\section*{Infrared population test for random back-bond oxidation on Si(111)-H}

On a hydrogen-terminated Si(111) terrace, oxygen can enter the back bonds of a surface silicon atom while its Si--H bond survives. The Si--H stretching bands then report how many back bonds of each atom have been oxidized. If the three back bonds are oxidized independently and with the same probability, two ratios of the populations equal 3, whatever the extent of oxidation. This tutorial derives the ratios, shows what can be concluded from them, and turns them into a test on measured band areas.

\subsection*{1. Premises and notation}

The surface is an ideal, unreconstructed Si(111) terrace. Each surface silicon atom has one Si--H bond along the surface normal and three back bonds to silicon atoms of the second layer. Each back bond belongs to one surface atom, so no bond is counted twice.

A back bond is called oxidized when one oxygen atom has been inserted to form Si--O--Si. A site with $n$ oxidized back bonds is written O$_n$Si--H, with $n=0,1,2,3$. The symbol $P_n$ denotes the fraction of the hydrogen-bearing sites that have this $n$, so that $P_0+P_1+P_2+P_3=1$.

Three premises define the random model.
\begin{enumerate}
\item Every back bond has the same probability $p$ of being oxidized, with $0<p<1$.
\item The states of the three back bonds of one site are independent.
\item Any loss of hydrogen from a site has a probability that does not depend on $n$. Removing such sites from the count therefore leaves the fractions $P_n$ unchanged.
\end{enumerate}

\subsection*{2. The populations}

Consider one particular pattern in which $n$ named bonds are oxidized and the other $3-n$ are intact. By independence its probability is the product of the single-bond probabilities, $p^n(1-p)^{3-n}$. The number of patterns with the same $n$ is the binomial coefficient $\binom{3}{n}$, which takes the values 1, 3, 3, 1. The patterns exclude one another, so their probabilities add:
\begin{equation}
P_n=\binom{3}{n}p^n(1-p)^{3-n}.
\end{equation}
Written out, the four populations are
\begin{equation}
\begin{aligned}
P_0&=(1-p)^3, & P_1&=3p(1-p)^2,\\
P_2&=3p^2(1-p), & P_3&=p^3.
\end{aligned}
\end{equation}
Their sum is $[(1-p)+p]^3=1$, as required.

The mean number of oxidized back bonds per site is the sum of three equal single-bond means, hence $3p$. This gives $p$ directly from the populations:
\begin{equation}
p=\frac{P_1+2P_2+3P_3}{3}.
\end{equation}

\subsection*{3. The two ratios}

Define
\begin{equation}
R_1=\frac{P_1^2}{P_0P_2},\qquad R_2=\frac{P_2^2}{P_1P_3}.
\end{equation}
Inserting the populations into the first ratio gives
\begin{equation}
R_1=\frac{9p^2(1-p)^4}{(1-p)^3\,3p^2(1-p)}
=\frac{9p^2(1-p)^4}{3p^2(1-p)^4}=3.
\end{equation}
The second ratio is
\begin{equation}
R_2=\frac{9p^4(1-p)^2}{3p(1-p)^2\,p^3}
=\frac{9p^4(1-p)^2}{3p^4(1-p)^2}=3.
\end{equation}
All factors that contain $p$ cancel, and the value 3 comes from the pattern counts alone. The condition $0<p<1$ keeps every denominator positive. At $p=0$ and at $p=1$ both ratios have the undefined form $0/0$.

\subsection*{4. What two values of 3 imply}

The argument can be reversed. Let four positive populations with sum 1 satisfy $R_1=R_2=3$, and define $x=P_1/(3P_0)$. Then $P_1=3xP_0$, and the two conditions give in turn
\begin{equation}
\begin{aligned}
P_2&=\frac{P_1^2}{3P_0}=3x^2P_0,\\
P_3&=\frac{P_2^2}{3P_1}=\frac{9x^4P_0^2}{9xP_0}=x^3P_0.
\end{aligned}
\end{equation}
The sum is $P_0(1+3x+3x^2+x^3)=P_0(1+x)^3=1$. With $p=x/(1+x)$ one has $1-p=1/(1+x)$, so $P_0=(1-p)^3$ and $P_1=3xP_0=3p(1-p)^2$. The other two populations follow in the same way. Two ratios equal to 3 are therefore equivalent to binomial populations.

One more premise leads from the populations back to the bonds. Suppose that the pattern statistics have the threefold rotation symmetry of the site. The rotation carries the three patterns with $n=1$ into one another, and likewise the three with $n=2$. Each pattern then has probability $P_n/\binom{3}{n}=p^n(1-p)^{3-n}$. This is a product of single-bond probabilities, so the three bonds are independent.

\subsection*{5. What a departure from 3 can mean}

\paragraph{Unequal sites.} Let the bonds within each site remain independent, but let $p$ vary from site to site. Write $q=1-p$, and let angle brackets denote the average over sites. Averaging the binomial populations gives
\begin{equation}
R_1=3\,\frac{\langle pq^2\rangle^2}{\langle q^3\rangle\langle p^2q\rangle},\qquad
R_2=3\,\frac{\langle p^2q\rangle^2}{\langle pq^2\rangle\langle p^3\rangle}.
\end{equation}
Because $pq^2=\sqrt{q^3}\sqrt{p^2q}$ and $p^2q=\sqrt{pq^2}\sqrt{p^3}$, the Cauchy--Schwarz inequality yields
\begin{equation}
R_1\le 3,\qquad R_2\le 3.
\end{equation}
For $0<p<1$, equality requires $p/q$, and hence $p$, to be the same at all sites apart from a set of zero weight. As an example, let $p$ be distributed uniformly between 0 and 1. Integration then gives $P_n=1/4$ for every $n$, and both ratios equal 1.

\paragraph{Coupled bonds.} Now let all sites be equivalent, but let the first insertion change the rate of the later ones. An intact bond oxidizes at rate $k(t)$ if $n=0$ and at rate $r\,k(t)$ if $n=1$ or $n=2$, where $r>0$ is constant. Define the dimensionless exposure
\begin{equation}
\theta=\int_0^t k(t')\,dt'.
\end{equation}
A site with $n$ oxidized bonds has $3-n$ intact ones, so the populations obey
\begin{equation}
\begin{aligned}
\frac{dP_0}{d\theta}&=-3P_0, &
\frac{dP_1}{d\theta}&=3P_0-2rP_1,\\
\frac{dP_2}{d\theta}&=2rP_1-rP_2, &
\frac{dP_3}{d\theta}&=rP_2,
\end{aligned}
\end{equation}
with $P_0=1$ and the other populations zero at $\theta=0$.

For $r=1$ the bonds do not influence one another. The probability that a given bond is still intact then obeys $d(1-p)/d\theta=-(1-p)$, and therefore
\begin{equation}
p=1-e^{-\theta}.
\end{equation}
The binomial populations with this $p$ solve the rate equations, so both ratios stay at 3 throughout the exposure, even when the ozone concentration and hence $k(t)$ change with time.

For general $r$, integrate the equations one after another and keep the lowest power of $\theta$. From $dP_1/d\theta\to3$ follows $P_1\to3\theta$. From $dP_2/d\theta\to6r\theta$ follows $P_2\to3r\theta^2$, and from $dP_3/d\theta\to3r^2\theta^2$ follows $P_3\to r^2\theta^3$. Hence, for $\theta\to0$,
\begin{equation}
R_1\to\frac{9\theta^2}{3r\theta^2}=\frac{3}{r},\qquad
R_2\to\frac{9r^2\theta^4}{3\theta\,r^2\theta^3}=3.
\end{equation}
In this limit $R_1$ reveals the coupling and $R_2$ does not. Both ratios are therefore needed: $R_2=3$ by itself does not establish independence. A value $R_1>3$ cannot come from unequal sites with independent bonds, whereas in the present model it arises at small $\theta$ when $r<1$.

The limit $\theta\to0$ of the coupled-bond model is illustrated by plotting both ratios from the full solution of the rate equations against $\theta$, with $r$ held at 1/2 and at 2. Toward small $\theta$ the two $R_1$ curves approach the separate values 6 and 3/2, while both $R_2$ curves converge on 3, the value that both ratios keep for $r=1$. As $\theta$ grows, $R_2$ also moves away from 3, upward for $r=1/2$ and downward for $r=2$.

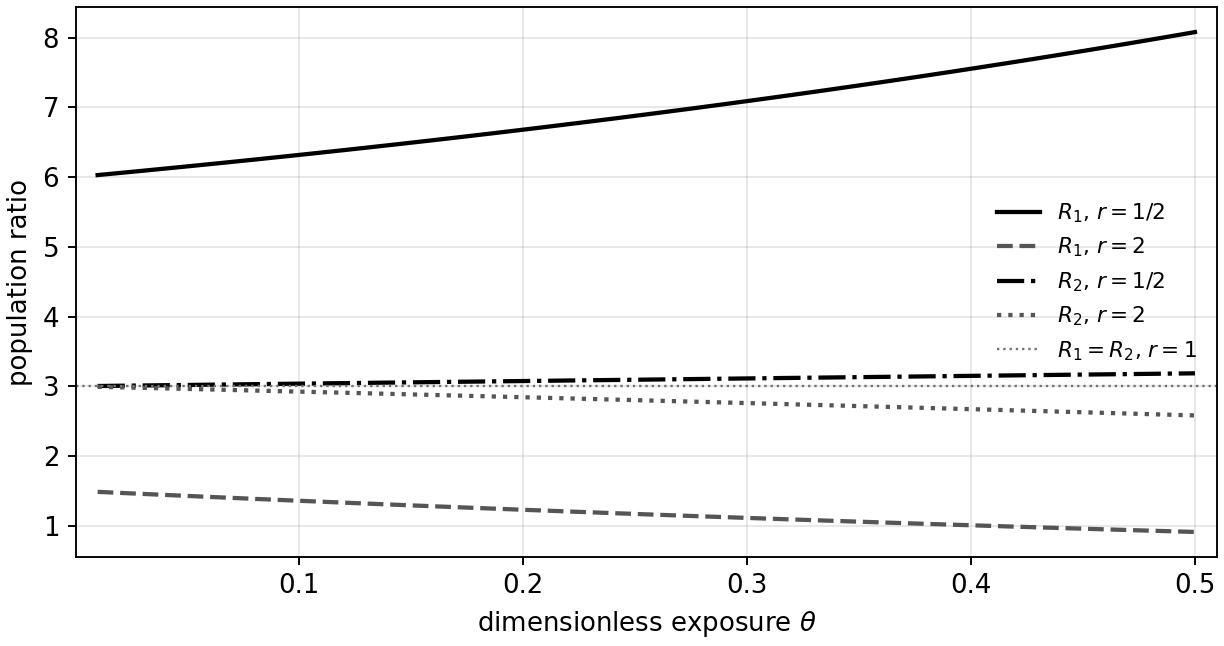

\subsection*{6. From band areas to populations}

Let $A_n$ be the integrated absorbance of the Si--H stretching band assigned to O$_n$Si--H. Assume that the four areas have been separated, that absorbance is linear in the number of sites, and that the effective integrated cross section $\sigma_n$ of each species does not depend on the populations. Here $\sigma_n$ includes the orientation of the transition dipole and the optical field for the polarization used. Then
\begin{equation}
A_n=C\sigma_nP_n,
\end{equation}
where $C$ is common to all four species and contains the density of Si--H sites. With the relative cross sections $s_n=\sigma_n/\sigma_0$, so that $s_0=1$, normalization gives
\begin{equation}
P_n=\frac{A_n/s_n}{\sum_{m=0}^{3}A_m/s_m}.
\end{equation}
The normalizing sum cancels from the ratios:
\begin{equation}
R_1=\frac{A_1^2}{A_0A_2}\,\frac{s_2}{s_1^2},\qquad
R_2=\frac{A_2^2}{A_1A_3}\,\frac{s_1s_3}{s_2^2}.
\end{equation}
The test thus needs relative cross sections but no absolute site density. The raw area ratios equal $R_1$ and $R_2$ if and only if $s_1^2=s_2$ and $s_2^2=s_1s_3$, which means that the cross sections form a geometric sequence.

Let the areas have independent errors with relative standard uncertainties $u_n$, and treat the $s_n$ as fixed. The logarithm of $R_1$ is $2\ln A_1-\ln A_0-\ln A_2$ plus a constant. To first order in the errors, the variances add with the squares of these coefficients. The same step for $R_2$ completes the pair:
\begin{equation}
\begin{aligned}
\frac{u(R_1)}{R_1}&=\sqrt{u_0^2+4u_1^2+u_2^2},\\
\frac{u(R_2)}{R_2}&=\sqrt{u_1^2+4u_2^2+u_3^2}.
\end{aligned}
\end{equation}

\subsection*{7. Numerical illustration: brief dilute ozone exposure}

A model Si(111)-H surface is exposed to dilute ozone for 30 s. The table lists model readings of the four band areas with their relative uncertainties, together with assumed relative cross sections $s_n$. The populations $P_n$ follow from the normalization formula of Section 6.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $A_n$ (cm$^{-1}$) & $u_n$ (\%) & $s_n$ & $P_n$ from areas & $P_n$ binomial\\
\hline
0 & 0.0102 & 2 & 1 & 0.510 & 0.512\\
1 & 0.0116 & 2 & 1.5 & 0.387 & 0.384\\
2 & 0.0034 & 3 & 1.8 & 0.0945 & 0.0962\\
3 & 0.00033 & 10 & 2.0 & 0.00826 & 0.00803\\
\hline
\end{tabular}
\end{center}

The mean number of oxidized bonds gives $p=(P_1+2P_2+3P_3)/3=$ 0.200. This value generates the binomial populations in the last column.

The corrected ratios and their standard uncertainties are
\begin{itemize}
\item $R_1=$ 3.10 with $u(R_1)=$ 0.17;
\item $R_2=$ 2.80 with $u(R_2)=$ 0.33.
\end{itemize}
Each ratio lies within one standard uncertainty of 3. The model readings are therefore compatible with independent, equally probable oxidation of the back bonds at this level of uncertainty.

The cross sections matter for this conclusion. The raw ratio $A_1^2/(A_0A_2)$ is 3.88, with a standard uncertainty of 0.21. It lies more than two standard uncertainties above 3 and, taken for $R_1$, would have spoken against random oxidation.

Under the random model with $r=1$, the dimensionless exposure is $\theta=-\ln(1-p)=$ 0.223. Division by the exposure time gives a mean oxidation rate constant of 0.00745 s$^{-1}$ per intact back bond for this model surface.